# Maximum whisker length from stored mismatch strain

## What I bound, and under which premises

A coating under compression can lower its stress by sending material into a whisker. I want the greatest length $L$ that one whisker can reach when a fixed stock of strain feeds it. The coating is zinc on steel. The whisker draws on a disc of coating of radius $b$ and thickness $h$, and its own radius is $a<b$.

I write the initial in-plane elastic strain as $-\varepsilon$ in every in-plane direction, with $0<\varepsilon<1$. So $\varepsilon$ is the magnitude of a compressive strain. Strain is the change of length divided by the stress-free length. The dimensions $b$ and $h$ are those of the bonded, compressed coating before the whisker grows.

My premises are these.

1. **Clamping.** The steel is laterally rigid and stays flat, and the coating is bonded to it at every point. The area $\pi b^2$ that the coating covers is therefore fixed.
2. **Elasticity.** The coating is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$, where $0<\nu<1/2$. Its top surface carries no traction.
3. **Closed stock.** No material crosses the rim $r=b$. The temperature is constant, and no reaction, phase change or outside load adds stress.
4. **Source of material.** The whisker is fed from boundary planes perpendicular to the coating. The coating's top surface and the planes parallel to it supply no net material, though they may receive some.
5. **End of relief.** Relief may stop early, but it does not carry the coating into tension.
6. **Whisker.** It is a straight, solid, stress-free cylinder with the same density as stress-free coating. Its root belongs to the disc, and $L$ is measured from the relaxed coating surface.

Premise 4 matters. Taking a layer off the top of the coating would supply volume without shortening any in-plane length, so it would not relieve the mismatch. Such a supply would not be limited by $\varepsilon$.

## Step 1: the stress-free dimensions of the disc

An in-plane line of present length $\ell$ has the stress-free length $\ell_0$, with

$$
\ell=\ell_0(1-\varepsilon),\qquad \ell_0=\frac{\ell}{1-\varepsilon}.
$$

Both in-plane directions scale in this way. The stress-free area of the coating that now sits on $\pi b^2$ is

$$
A_0=\frac{\pi b^2}{(1-\varepsilon)^2}.
$$

The thickness is strained too. Let $\sigma$ be the magnitude of the equibiaxial compressive stress, so that the stress components are $(-\sigma,-\sigma,0)$. Hooke's law gives the in-plane strain

$$
-\varepsilon=\frac{-\sigma+\nu\sigma}{E}
\quad\Longrightarrow\quad
\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu},
$$

and the strain through the thickness

$$
\varepsilon_z=\frac{-\nu(-\sigma-\sigma)}{E}=\frac{2\nu\sigma}{E}=\kappa\varepsilon,
\qquad \kappa=\frac{2\nu}{1-\nu}.
$$

The compressed coating is thicker than it would be without stress. Its stress-free thickness is

$$
h_0=\frac{h}{1+\kappa\varepsilon}.
$$

## Step 2: the material balance

I count all material by its stress-free volume. Since the density in the stress-free state is the same everywhere, conservation of mass becomes conservation of this volume. The initial stock is $A_0h_0$.

At some later time the whisker has length $L$. Let the coating then have a uniform remaining compressive strain of magnitude $\eta$ and a mean stress-free thickness $h_1$. The clamped area is still $\pi b^2$, so the remaining coating has the stress-free area $\pi b^2/(1-\eta)^2$. The balance reads

$$
\frac{\pi b^2}{(1-\varepsilon)^2}\,h_0
=\frac{\pi b^2}{(1-\eta)^2}\,h_1+\pi a^2L .
$$

Two inequalities follow from the premises:

- Premise 4 gives $h_1\ge h_0$. Removing material from perpendicular boundaries leaves the stress-free thickness unchanged, and material placed on parallel planes or on the top surface raises it.
- Premise 5 gives $0\le\eta<1$, hence $1/(1-\eta)^2\ge1$.

The first term on the right is therefore at least $\pi b^2h_0$. Solving for $L$ gives

$$
L\le L_*=h_0\left(\frac ba\right)^2\left[\frac1{(1-\varepsilon)^2}-1\right].
$$

Equality requires $\eta=0$ and $h_1=h_0$: the relief is complete, and all the material removed from the perpendicular boundaries goes into the whisker.

## Step 3: first order in the strain

The bracket can be put over one denominator:

$$
\frac1{(1-\varepsilon)^2}-1
=\frac{1-(1-2\varepsilon+\varepsilon^2)}{(1-\varepsilon)^2}
=\frac{2\varepsilon-\varepsilon^2}{(1-\varepsilon)^2}.
$$

With $h_0=h/(1+\kappa\varepsilon)$ I get

$$
L_*=2\varepsilon h\left(\frac ba\right)^2
\frac{1-\varepsilon/2}{(1-\varepsilon)^2(1+\kappa\varepsilon)} .
$$

To first order, the three factors in the fraction contribute $-\varepsilon/2$, $+2\varepsilon$ and $-\kappa\varepsilon$. Thus

$$
L_*=2\varepsilon h\left(\frac ba\right)^2
\left[1+\left(\frac32-\kappa\right)\varepsilon+O(\varepsilon^2)\right].
$$

The leading term is the result:

$$
\boxed{L_{\max}=2\varepsilon h\left(\frac ba\right)^2}
$$

The factor 2 counts the two in-plane directions. Poisson's ratio drops out at this order because the thickness correction multiplies a bracket that is already proportional to $\varepsilon$.

The words "at most" belong to the first-order statement. If $\kappa<3/2$, which means $\nu<3/7$, the finite-strain bound $L_*$ lies slightly above $L_{\max}$ for small enough $\varepsilon$. The relative difference is $(3/2-\kappa)\varepsilon$ to leading order.

## Step 4: why the elastic volume change gives a different number

A tempting shortcut is to say that the whisker receives the volume by which the coating was compressed. I check this against the balance. The coating occupies the volume $\pi b^2h$ before relief, and its stress-free volume is $A_0h_0$. To first order the difference is

$$
A_0h_0-\pi b^2h=\pi b^2h\,(2-\kappa)\varepsilon
=\pi b^2h\,\frac{2(1-2\nu)}{1-\nu}\,\varepsilon .
$$

This is smaller than the whisker volume $2\pi b^2h\varepsilon$. The missing part comes from the top surface, which sinks as the Poisson expansion disappears:

$$
h-h_0=\kappa\varepsilon h+O(\varepsilon^2),
\qquad
\pi b^2(h-h_0)=\pi b^2h\,\kappa\varepsilon+O(\varepsilon^2).
$$

The two contributions add up as they must:

$$
(2-\kappa)\varepsilon+\kappa\varepsilon=2\varepsilon .
$$

The shortcut amounts to holding the final thickness at $h$. That would require part of the material from the perpendicular boundaries to thicken the coating, so that $h_1=h>h_0$. The whisker would then be shorter by the factor $(1-2\nu)/(1-\nu)$.

## Step 5: the same length from the flow of material

I now derive the length again by following the material, and this time I let the relief vary with the distance $r$ from the whisker axis. Let $\eta(r,t)$ be the local magnitude of the compressive strain. It starts at $\eta(r,0)=\varepsilon$. I take the local relief to be equal in both in-plane directions and work to first order in strain.

A small patch of area $dA$ is clamped. If its strain magnitude falls by $\delta$, each of its stress-free in-plane lengths must shorten by the fraction $\delta$. Its stress-free area falls by $2\delta\,dA$, so it releases the volume $2h\delta\,dA$. Per unit time, a ring of width $dr$ releases

$$
2h\left(-\frac{\partial\eta}{\partial t}\right)2\pi r\,dr .
$$

No material crosses the rim, and in this route none is left on the coating surface. The whisker receives everything that the rings release:

$$
\pi a^2\frac{dL}{dt}
=4\pi h\int_0^b\left(-\frac{\partial\eta}{\partial t}\right)r\,dr .
$$

I integrate over time from $L=0$ to the final state, where the strain magnitude is $\eta_f(r)$:

$$
L=\frac{4h}{a^2}\int_0^b\left[\varepsilon-\eta_f(r)\right]r\,dr .
$$

Since $\eta_f\ge0$, the integral is largest for $\eta_f=0$ throughout the disc. It then equals $\varepsilon b^2/2$, and

$$
L=\frac{4h}{a^2}\,\frac{\varepsilon b^2}{2}
=2\varepsilon h\left(\frac ba\right)^2 .
$$

This agrees with Step 3. The path of the material and the speed of the flow have dropped out, because the final length depends on the initial and final strains.

The formula also shows what incomplete relief costs. Suppose the relief is complete at the axis and vanishes at the rim, with $\eta_f=\varepsilon r^2/b^2$. Then

$$
L=\frac{4h\varepsilon}{a^2}\int_0^b\left(r-\frac{r^3}{b^2}\right)dr
=\frac{4h\varepsilon}{a^2}\left(\frac{b^2}{2}-\frac{b^2}{4}\right)
=\varepsilon h\left(\frac ba\right)^2,
$$

which is half of $L_{\max}$.

## Step 6: surface energy stops the whisker earlier

The bound uses mass and geometry. To see whether full relief is also favoured by energy, I add the cost of new surface. For this step I assume a constant surface energy $\gamma$ per area, no other change in surface or boundary energy, and a uniform strain $\eta$ during relief.

The elastic energy per volume is the work done in two in-plane directions:

$$
w=\int_0^\eta 2Mx\,dx=M\eta^2 .
$$

The top of the whisker replaces the area covered by its base, so the new surface is the side wall, $2\pi aL$. To first order in strain the balance gives $L=2(\varepsilon-\eta)h(b/a)^2$. The energy to leading order is therefore

$$
U(\eta)=\pi b^2hM\eta^2+\frac{4\pi\gamma h b^2}{a}(\varepsilon-\eta).
$$

Completing the square gives

$$
U(\eta)=U(\eta_s)+\pi b^2hM(\eta-\eta_s)^2,
\qquad \eta_s=\frac{2\gamma}{aM}.
$$

If $\eta_s<\varepsilon$, growth lowers the energy until the strain magnitude has fallen to $\eta_s$. The corresponding stress is $M\eta_s=2\gamma/a$. The whisker then has the length

$$
L_s=2(\varepsilon-\eta_s)h\left(\frac ba\right)^2
=L_{\max}\left(1-\frac{\eta_s}{\varepsilon}\right).
$$

If $\eta_s\ge\varepsilon$, growth from the initial state raises the energy. In both cases the surface term keeps the length below $L_{\max}$, as an upper bound requires.

## Numerical illustration: a zinc coating on steel

I take a model zinc coating that meets the premises above. The elastic constants, the surface energy, the strain and the collection radius are assumed model values. The resulting lengths therefore belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Coating thickness $h$ | 10 µm | given |
| Whisker radius $a$ | 1 µm | given |
| Gap to a neighbouring conductor $g$ | 500 µm | given |
| Collection radius $b$ | 100 µm | assumed |
| Compressive strain magnitude $\varepsilon$ | 0.001 | assumed |
| Young's modulus $E$ | 100 GPa | assumed |
| Poisson ratio $\nu$ | 0.25 | assumed |
| Surface energy $\gamma$ | 1 J/m² | assumed |

The initial stress magnitude is $M\varepsilon=$ 133 MPa. The area ratio is $(b/a)^2=$ 10000, and the first-order bound is

$$
L_{\max}=2\varepsilon h\left(\frac ba\right)^2,
$$

which comes to **200 µm**. The finite-strain expression $L_*$ gives 200.17 µm. Its relative excess over the first-order value is 8.3 × 10⁻⁴, in line with $(3/2-\kappa)\varepsilon$.

The elastic volume change alone would account for 133 µm of whisker. The sinking of the coating surface, by 6.66 nm over the whole disc, supplies the remaining 66.7 µm.

With surface energy included, relief stops at a strain magnitude of 1.5 × 10⁻⁵, or a stress of 2 MPa. The length is then 197 µm.

The gap is wider than both $L_{\max}$ and $L_*$, so a whisker fed by this disc cannot bridge it. Setting $L_{\max}=g$ gives the collection radius at which the first-order bound reaches the gap:

$$
b_g=a\sqrt{\frac{g}{2\varepsilon h}},
$$

which is 158 µm for this coating.

How far must a whisker collect material before the bound reaches the gap, and how much does the stored strain matter? The plot shows $L_{\max}$ against $b$ for the assumed strain, twice that strain and half of it, with $h=$ 10 µm and $a=$ 1 µm held fixed. The curves cross the gap at 112 µm for the largest strain, 158 µm for the assumed one and 224 µm for the smallest, so a coating with less stored strain needs a wider disc.

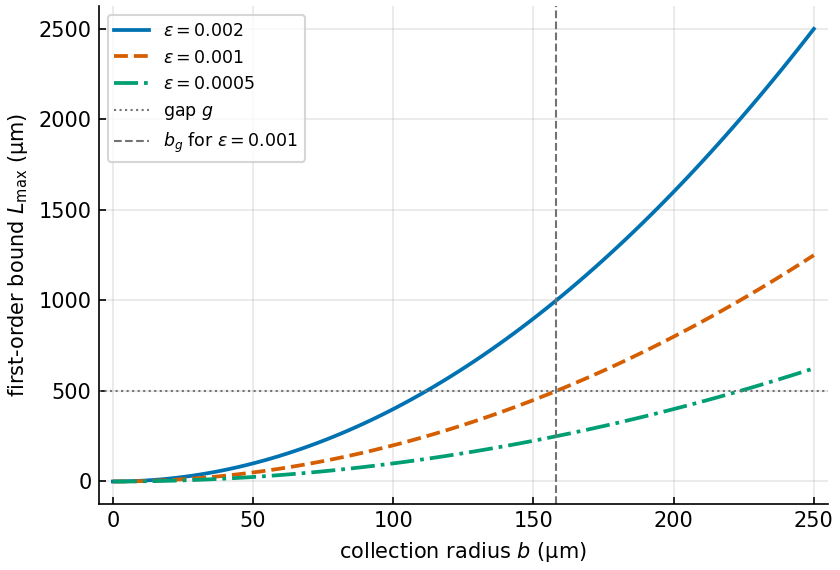

